# Diffusion of TiCl₄ across the boundary layer of a hot wafer

## Problem

A wafer at $T_s$ = 950 K faces a stream of N₂ that carries TiCl₄ at a mole fraction $x_b$ = 0.005. The stream has temperature $T_b$ = 450 K and pressure $p$ = 1000 Pa. Treat the boundary layer as a stagnant film of assumed thickness $\delta$ = 10 mm, with the coordinate $z$ running from the wafer ($z=0$) to the stream ($z=\delta$).

The model has five premises.

1. The gas is ideal and at uniform pressure, so its total molar concentration is $c=p/(RT)$, with $R$ = 8.314 J/(mol K).
2. Transport is steady and one-dimensional, and no reaction occurs in the gas.
3. TiCl₄ is dilute and diffuses with its binary coefficient $D$ in N₂. Stefan flow (the net molar flow caused by the surface reaction) and thermal diffusion (species transport driven by the temperature gradient) are omitted.
4. The temperature profile is linear: $T(z)=T_s-(T_s-T_b)\,z/\delta$.
5. The diffusion coefficient follows $D=D_{\rm ref}\,(p_{\rm ref}/p)\,(T/T_b)^n$, with the assumed values $D_{\rm ref}$ = 0.15 cm²/s, $p_{\rm ref}$ = 100 kPa and $n$ = 1.75.

The numerical results rest on these assumed parameters and belong to the model.

**(a)** Find the coefficient $(cD)_{\rm eff}$ for which the flux to the wafer keeps the isothermal form $J=(cD)_{\rm eff}(x_b-x_s)/\delta$, where $x_s$ is the mole fraction at the surface.

**(b)** Find the flux when the wafer is a perfect sink, $x_s=0$.

**(c)** Compare it with estimates that evaluate $cD$ at a single temperature.

**(d)** Find the mole fraction halfway across the film for the perfect sink.

**(e)** Find the flux when the surface consumes TiCl₄ by a first-order reaction with an assumed rate constant $k$ = 0.5 m/s.

## Solution

### Step 1. Identify the driving force

> **Predict.** Suppose the TiCl₄ mole fraction $x$ is uniform. Its concentration $cx$ is then higher on the cold side. Does it diffuse toward the wafer?

Without thermal diffusion, Fick's law gives the molar flux of TiCl₄ in the $+z$ direction as

$$N=xN_{\rm tot}-cD\,\frac{dx}{dz}.$$

Omitting Stefan flow sets the total molar flux $N_{\rm tot}$ to zero. Counting the flux toward the wafer as positive, $J=-N$, gives

$$J=cD\,\frac{dx}{dz}.$$

A uniform mole fraction therefore drives no flux, although the concentration at the cold edge exceeds that at the wafer by the factor $r=T_s/T_b$ = 2.111. By premise 2, TiCl₄ neither accumulates nor reacts within the film, so $J$ is independent of $z$.

### Step 2. Find how $cD$ varies

> **Predict.** Heating lowers $c$ and raises $D$. Which wins in the product, and does the pressure remain in it?

Multiplying the expressions in premises 1 and 5 gives

$$cD=aT^s,\qquad s=n-1,\qquad a=\frac{p_{\rm ref}D_{\rm ref}}{R\,T_b^{\,n}}.$$

The pressure cancels. Since $s$ = 0.750 is positive, $cD$ rises toward the hot wafer. At the cold edge:

- $c_b=p/(RT_b)$ = 0.267 mol/m³
- $D_b=D_{\rm ref}\,p_{\rm ref}/p$ = 0.00150 m²/s
- $(cD)_b=c_bD_b$ = 4.01 × 10⁻⁴ mol/(m s)

Hence $a=(cD)_b/T_b^{\,s}$ = 4.10 × 10⁻⁶ $\mathrm{mol\,m^{-1}\,s^{-1}\,K^{-3/4}}$.

### Step 3. Integrate across the film

> **Predict.** The same flux crosses every slice of the film. Should you average $cD$ or its reciprocal?

Separate the variables as $dx=J\,dz/(cD)$ and integrate from the wafer to the stream:

$$x_b-x_s=J\int_0^\delta\frac{dz}{cD}.$$

The slices add as resistances $dz/(cD)$ in series. Comparison with the film law in (a) shows that the reciprocal is to be averaged:

$$\frac{1}{(cD)_{\rm eff}}=\frac1\delta\int_0^\delta\frac{dz}{aT^s}.$$

The linear profile gives $dz=-\delta\,dT/(T_s-T_b)$. The minus sign reverses the limits, so for $s\neq1$

$$\frac{1}{(cD)_{\rm eff}}=\frac{1}{a(T_s-T_b)}\int_{T_b}^{T_s}T^{-s}\,dT=\frac{T_s^{1-s}-T_b^{1-s}}{a(1-s)(T_s-T_b)}.$$

Inverting answers (a), under premises 1 to 5:

$$\boxed{(cD)_{\rm eff}=\frac{a(1-s)(T_s-T_b)}{T_s^{1-s}-T_b^{1-s}}}$$

The temperature factors have the combined unit $\mathrm K^s$, which cancels the $\mathrm K^{-s}$ in $a$ and leaves mol/(m s).

### Step 4. Check the limits and insert the numbers

> **Predict.** What must the formula become when the wafer and the stream have the same temperature?

Substituting $T_s=rT_b$ separates the unit from a dimensionless factor $f$:

$$(cD)_{\rm eff}=(cD)_b\,f,\qquad f=\frac{(1-s)(r-1)}{r^{1-s}-1}.$$

As $r\to1$, the denominator is $(1-s)(r-1)$ to first order, so $f\to1$ and the isothermal coefficient is recovered. As $s\to1$, the ratio $(r^{1-s}-1)/(1-s)$ tends to $\ln r$, which supplies the remaining case, $(cD)_{\rm eff}=a(T_s-T_b)/\ln(T_s/T_b)$.

For the data given, $r^{1-s}$ = 1.2054 and $f$ = 1.352, so

$(cD)_{\rm eff}$ = **5.42 × 10⁻⁴ mol/(m s)**.

The film conductance is $g=(cD)_{\rm eff}/\delta$ = 0.0542 mol/(m² s). With $x_s=0$, the answer to (b) is

$J_{\max}=g\,x_b$ = **2.71 × 10⁻⁴ mol/(m² s)**.

### Step 5. Test the single-temperature estimates

> **Predict.** If you evaluate $cD$ at the mean temperature $T_m=(T_s+T_b)/2$, will the flux come out too high or too low?

For $s>0$ the function $T^{-s}$ is convex, because its second derivative $s(s+1)T^{-s-2}$ is positive. By Jensen's inequality, its average over the linear profile exceeds $T_m^{-s}$. The film thus has more resistance than the mean temperature suggests, and the estimate is too high. The table answers (c).

| Evaluated at | $T$ (K) | $cD$ (mol/(m s)) | Estimated flux / $J_{\max}$ |
|---|---|---|---|
| Stream | 450 | 4.01 × 10⁻⁴ | 0.739 |
| Mean | 700 | 5.58 × 10⁻⁴ | 1.03 |
| Wafer | 950 | 7.02 × 10⁻⁴ | 1.29 |

The mean temperature overestimates the flux by 3.0 %. The temperature that reproduces the flux satisfies $aT_{\rm eff}^s=(cD)_{\rm eff}$, which gives $T_{\rm eff}=T_bf^{1/s}$ = 673 K, below $T_m$.

The coefficient $cD$ is plotted against the wafer temperature, with $T_b$ = 450 K and $n$ = 1.75 held fixed, for the exact average $(cD)_{\rm eff}$ and the three single-temperature estimates. All four curves converge as $T_s\to T_b$. As the wafer gets hotter, the stream estimate falls increasingly short and the wafer estimate increasingly overshoots, while the mean-temperature estimate stays only slightly above the exact curve.

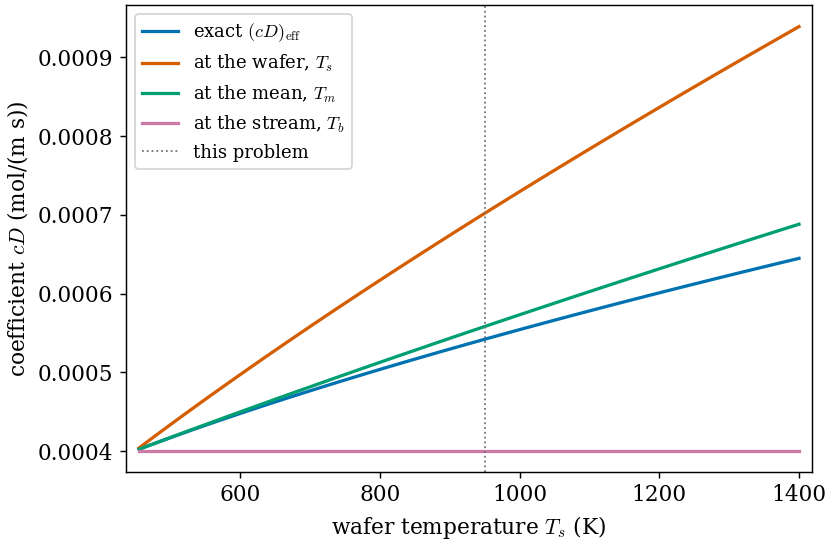

### Step 6. Find the composition profile

> **Predict.** For the perfect sink, is the mole fraction at mid-film above or below $x_b/2$?

Stop the integral of Step 3 at height $z$ and divide by the integral over the whole film. The flux cancels, leaving

$$\frac{x(z)-x_s}{x_b-x_s}=\frac{T_s^{1-s}-T(z)^{1-s}}{T_s^{1-s}-T_b^{1-s}}.$$

At $z=\delta/2$ the temperature is $T_m$ and this ratio is 0.431. With $x_s=0$, the answer to (d) is

$x(\delta/2)$ = **0.00216**,

which is below $x_b/2$. The cold half of the film has the smaller $cD$ and needs the steeper gradient to carry the same flux. It holds 56.9 % of the film resistance.

### Step 7. Add the surface reaction

> **Predict.** The rate per unit area is $k$ times the TiCl₄ concentration at the surface. Which temperature converts $x_s$ into that concentration?

The gas in contact with the wafer is at $T_s$, so its total concentration is $c_s=p/(RT_s)$ = 0.127 mol/m³. In the steady state, supply equals consumption:

$$J=g\,(x_b-x_s)=k\,c_s\,x_s.$$

The surface conductance is $kc_s$ = 0.0633 mol/(m² s). Define the Damköhler number $\mathrm{Da}=kc_s/g$ and solve the balance:

$$x_s=\frac{x_b}{1+\mathrm{Da}},\qquad J=J_{\max}\,\frac{\mathrm{Da}}{1+\mathrm{Da}}.$$

Here Da = 1.17, so $x_s$ = 0.00231, and the answer to (e) is

$J$ = **1.46 × 10⁻⁴ mol/(m² s)**.

> **Predict.** Double the pressure while holding $x_b$, $\delta$, $k$ and both temperatures fixed. Does the flux double?

The pressure cancelled from $cD$ in Step 2, so $g$ and $J_{\max}$ are unchanged. The concentration $c_s$ doubles, and Da doubles with it. The flux therefore rises by the factor $2(1+\mathrm{Da})/(1+2\,\mathrm{Da})$ = 1.30, which is less than two, to 1.90 × 10⁻⁴ mol/(m² s).